Drag-flow bound on single-pass slurry utilisation

Result. A smooth pad moves at speed U under a stationary wafer of diameter D. Let h be the mean gap along the leading edge, averaged over the width D. If pressure drives no slurry inward across the wafer edge, the slurry entering the gap per unit time is at most U h D/2. Of a fresh feed Q, the fraction used in one pass is then at most

η_max = min(1, U h D/(2Q)).

I derive this below from the velocity profile in the film, and then work out how the meaning of "mean gap" matters when the wafer is tilted or the pad is textured.

1. Premises and conventions

The pad lies in the plane z = 0 and moves in the +x direction with velocity U. The wafer face is at z = H(x, y). It neither translates nor rotates. The wafer is a disc of radius R = D/2 centred at x = y = 0.

(a) The slurry is an incompressible Newtonian liquid of uniform viscosity μ, and the flow is steady. It fills the gap at the wafer edge.

(b) The gap is thin and its slopes are small, so I use the lubrication equations: inertia is dropped, the pressure p does not vary across the film, and shear across the film balances the pressure gradient along it.

(c) The liquid does not slip on either face. Both faces are impermeable. The pad face is smooth and flat; texture is treated separately in section 7.

(d) Pressure drives no inflow. With n the outward normal of the wafer edge in the x-y plane, this means ∂p/∂n ≤ 0 at every point of the edge.

(e) Slurry crosses the edge by flow. Diffusion across the edge is left out of the model.

Premise (d) follows from a simple condition on the pressure. Suppose the edge is at a uniform pressure p_a and the film pressure is nowhere below p_a. Moving inward from an edge point, p starts at p_a and cannot fall below it. Its inward derivative is therefore not negative, which is ∂p/∂n ≤ 0.

I label edge points by the angle φ from the foremost point:

x = −R cos φ,  y = R sin φ,  −π < φ ≤ π.

The outward normal is n = (−cos φ, sin φ). The inward component of the pad velocity is −U n_x = U cos φ. It is positive on the leading half, |φ| < π/2, and zero or negative on the rest of the edge.

2. Velocity across the edge

Let v(z) be the inward velocity normal to the edge, and write G = −∂p/∂n, so that G ≥ 0 by premise (d). The pressure gradient in the inward direction is then +G. The lubrication equation and the no-slip conditions are

μ d²v/dz² = G,  v(0) = U cos φ,  v(H) = 0.

Integrating twice gives a quadratic in z. The two conditions fix its constants:

v(z) = U cos φ (1 − z/H) − (G/(2μ)) z (H − z).

Check: the first term is linear and has no second derivative. The second term has second derivative G/μ. At z = 0 the second term vanishes and v = U cos φ; at z = H both terms vanish.

The first term is the drag of the pad. The second is the pressure flow. Since z(H − z) ≥ 0 in the film and G ≥ 0, the pressure flow is directed outward or is zero at every height.

Integrating over the gap gives the net inflow per unit length of edge. I need

∫₀ᴴ (1 − z/H) dz = H/2,  ∫₀ᴴ z(H − z) dz = H³/6,

and so

net inflow per length = (U H/2) cos φ − G H³/(12μ).

3. Why I bound the gross inflow

The net inflow is not yet the quantity I want. Liquid can enter near the pad and leave near the wafer at the same edge point. The two streams cancel in the net flow, although fresh slurry has entered the gap. The utilisation bound has to cover the entering stream by itself.

With ζ = z/H and κ = G H²/(2μ), the profile factorises:

v = (1 − ζ)(U cos φ − κ ζ).

On the leading half, v changes sign inside the film when κ > U cos φ, at the height ζ = U cos φ/κ. Below that height slurry enters; above it slurry leaves. The entering stream per unit length is

H ∫ (1 − ζ)(U cos φ − κ ζ) dζ, from ζ = 0 to U cos φ/κ,

= H [ (U cos φ)²/(2κ) − (U cos φ)³/(6κ²) ].

Take κ = 3 U cos φ. The net inflow per length is H(U cos φ/2 − κ/6) = 0, while the entering stream is

0.148 H U cos φ.

So a bound on the net inflow would miss slurry that does get in. I therefore define the gross inflow as the integral of the positive part of v:

I = ∮ R dφ ∫₀ᴴ max(v, 0) dz.

4. The drag-flow bound

I go round the edge in two parts.

Trailing part, cos φ ≤ 0. Both terms of v are zero or negative, so max(v, 0) = 0. Nothing enters here.

Leading part, cos φ > 0. The drag term is not negative and the pressure term is not positive. Hence, at every height,

max(v, 0) ≤ U cos φ (1 − z/H).

Integrating over z gives at most (U H/2) cos φ per unit length of edge. This holds whether or not the profile reverses.

Adding the leading part of the edge:

I ≤ (U/2) ∫ H(φ) cos φ R dφ, from φ = −π/2 to π/2.

From y = R sin φ I have dy = R cos φ dφ. The integral is therefore the gap integrated over the width of the wafer, from y = −R to R. I define the mean leading-edge gap by

h = (1/D) ∫ H dy, taken along the leading edge.

With this definition the bound becomes

I ≤ U h D/2.

The width is D rather than the arc length πR because drag crosses an inclined piece of edge with the normal component U cos φ. The factor 1/2 is the average of the linear drag profile, which runs from U at the pad to zero at the wafer. Viscosity has dropped out, because the drag term does not contain it and the pressure term was bounded by its sign.

5. A parallel gap reaches the bound

I now check that the bound cannot be lowered under the same premises. Let the gap be uniform, H = h, and let the whole edge be at pressure p_a.

The volume flow per unit width has the components

q_x = U H/2 − (H³/(12μ)) ∂p/∂x,  q_y = −(H³/(12μ)) ∂p/∂y.

Incompressibility and impermeable faces give ∂q_x/∂x + ∂q_y/∂y = 0, which is the Reynolds equation

∇·(H³ ∇p) = 6μU ∂H/∂x.

For uniform H the right side is zero, so ∇²p = 0 in the disc. I multiply by p − p_a and integrate by parts. The edge term vanishes because p = p_a there, leaving

∫ |∇p|² dA = 0.

The pressure is therefore uniform and G = 0 everywhere on the edge. The inequality of section 4 becomes an equality at every height:

I = U h D/2 for the parallel gap.

6. Which mean gap: a slightly tilted wafer

The mean in the bound is taken along the leading edge. For a wafer tilted along the direction of pad motion it differs from the mean over the wafer area. I take a gap that narrows in the direction of pad motion,

H = h₀ (1 − s x/R),  with s small and positive.

Its mean over the disc is h₀, because x averages to zero. On the leading edge H = h₀(1 + s cos φ), and the mean over the width is

h = (1/2) ∫ h₀(1 + s cos φ) cos φ dφ = h₀ (1 + πs/4).

The bound of section 4 is then U h₀ D (1 + πs/4)/2.

To see what actually enters, I solve the Reynolds equation to first order in s. The pressure excess is itself of first order, so H³ on the left may be replaced by h₀³. With ∂H/∂x = −h₀ s/R,

∇²p = −6μU s/(h₀² R).

With p = p_a at the edge the solution is

p − p_a = (3μU s/(2h₀² R)) (R² − x² − y²),

since ∇²(R² − x² − y²) = −4. The excess is positive inside the disc, so this case satisfies premise (d). At the edge

G = 3μU s/h₀²,

and the outward pressure flow per unit length is G h₀³/(12μ) = U h₀ s/4.

Now I add drag and pressure flow over the leading half, whose arc length is πR:

drag inflow = U h₀ R (1 + πs/4),
pressure outflow = πR · U h₀ s/4 = U h₀ R · πs/4.

The two first-order terms cancel, and the net inflow over the leading half is U h₀ R = U h₀ D/2.

This is also the gross inflow to first order in s. Here κ = 3Us/2 to leading order, and the profile reverses where U cos φ < κ. That condition selects two arcs with lengths proportional to s. The flow per length on them is also proportional to s, so replacing the gross by the net flow changes the total at order s².

The consequence is useful. For this small tilt the area-mean gap h₀ gives the actual inflow to first order, and the leading-edge mean h gives a slightly larger value that is still a valid bound. In the general statement I keep the leading-edge mean, because that is the mean for which section 4 proves the inequality.

7. Why the pad face was taken as smooth

Suppose now that the pad carries grooves running across the direction of motion. The wafer is flat, and the gap H depends on the position ξ = x − U t fixed to the pad, with one period repeating. I assume that the lubrication equations hold within each period and that there is no pressure difference from one period to the next. Angle brackets denote the mean over a period.

In the frame of the pad the texture is at rest and the wafer moves at −U. The flow is steady there, so the flow per unit width, j, is the same at every ξ:

j = −U H/2 − (H³/(12μ)) dp/dξ.

Solving for the pressure gradient,

dp/dξ = −12μ [ j H⁻³ + (U/2) H⁻² ].

Its mean over a period is zero, which gives

j = −(U/2) ⟨H⁻²⟩/⟨H⁻³⟩.

Returning to the frame of the wafer adds the velocity U to all the liquid, and thus U H to the flow. The time-averaged net flow per unit width is

q̄ = U⟨H⟩ − (U/2) ⟨H⁻²⟩/⟨H⁻³⟩.

To compare this with the smooth pad, take two gap values a and b at independently chosen positions. Since a⁻³ decreases as a increases,

(a − b)(a⁻³ − b⁻³) ≤ 0.

Averaging over both positions gives 2⟨H⁻²⟩ − 2⟨H⟩⟨H⁻³⟩ ≤ 0, so the ratio ⟨H⁻²⟩/⟨H⁻³⟩ is at most ⟨H⟩. It is also positive. Therefore

U⟨H⟩/2 ≤ q̄ < U⟨H⟩.

At equal mean gap, a pad with transverse grooves carries at least as much as a smooth pad. The expression U h/2 per unit width is then a lower limit for the net flow, and it cannot serve as an upper bound.

A sinusoidal texture shows the range in closed form. For H = h₀(1 + a cos(2πξ/λ)) with 0 ≤ a < 1, the two means are

⟨H⁻²⟩ = h₀⁻² (1 − a²)^(−3/2),
⟨H⁻³⟩ = h₀⁻³ (1 + a²/2)(1 − a²)^(−5/2),

and the flow becomes

q̄ = U h₀ (1 + 2a²)/(2 + a²).

At a = 0 this is U h₀/2, the smooth value. As a approaches 1 it approaches U h₀: the slurry is carried along at nearly the pad speed. This is why the smooth face belongs among the premises of the factor 1/2.

8. From inflow to utilisation

I return to the smooth pad. Fresh slurry is fed to the pad at the volume rate Q, in a steady state. One pass runs from the first entry of a slurry element into the gap to its next exit. An element counts as used in one pass if it acts on the wafer during that passage. Let F be the volume rate at which fresh elements enter for the first time, and let η be the used fraction of the feed.

Step 1. An element has to enter before it can be used, so ηQ ≤ F.

Step 2. Each fed element has one first entry at most. In the steady state first entries therefore occur no faster than slurry is fed: F ≤ Q.

Step 3. First entries are part of the gross inflow: F ≤ I ≤ U h D/2.

Dividing by Q and combining the three steps,

η ≤ min(1, U h D/(2Q)).

The same count gives a sharper form when part of the entering liquid is not fresh. Let w be the volume fraction of the gross inflow that is rinse water or slurry that has been in the gap before. Then F = (1 − w) I, and

η ≤ min(1, (1 − w) U h D/(2Q)).

The two branches meet at the feed

Q* = U h D/2.

For Q ≤ Q* the bound is 1, and drag sets no limit below full use. For Q > Q* it falls as 1/Q. In that range at least Q − Q* of the feed per unit time is not used in one pass, because ηQ ≤ Q*. Raising the feed further leaves the ceiling Q* on the used volume rate unchanged as long as U, h and D stay the same.

The bound concerns supply alone. It says how much slurry can get under the wafer, and the amount that reacts there may be smaller.

9. Numerical illustration: low-speed copper clearing

I take a model of a copper clearing step with a pad speed U = 0.5 m/s, a wafer diameter D = 300 mm and a fresh feed Q = 4 cm³/s. The pad is modelled as smooth, and the mean leading-edge gap is an assumed h = 20 µm. No property of the copper enters the formula.

The largest drag inflow is

Q* = U h D/2 = 1.50 cm³/s.

This is below the feed, so the second branch of the bound applies:

η_max = Q*/Q = 0.375.

In this model at least 2.50 cm³/s of the feed goes unused in one pass. At the same speed and feed, the bound would reach 1 at a mean gap of

2Q/(U D) = 53.3 µm.

The meeting of the two branches at Q* = U h D/2, found in section 8, is shown by plotting η_max against the fresh feed Q for mean leading-edge gaps of 10, 20 and 40 µm, with U = 0.5 m/s and D = 300 mm held fixed. Each curve stays at 1 up to its own Q* and then falls as 1/Q. A larger gap moves the corner to a higher feed.

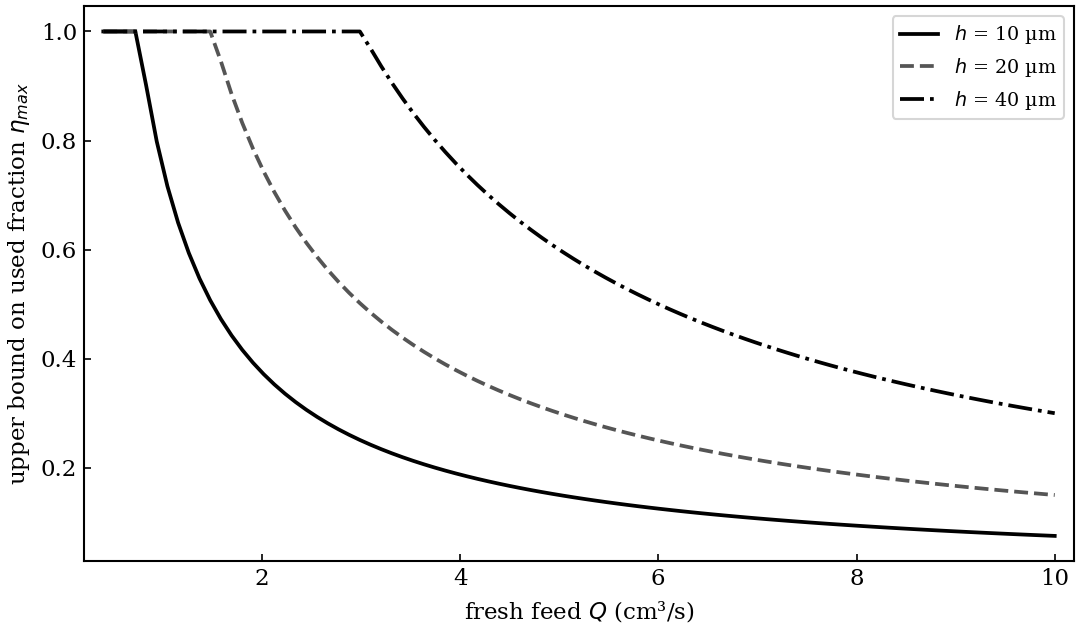

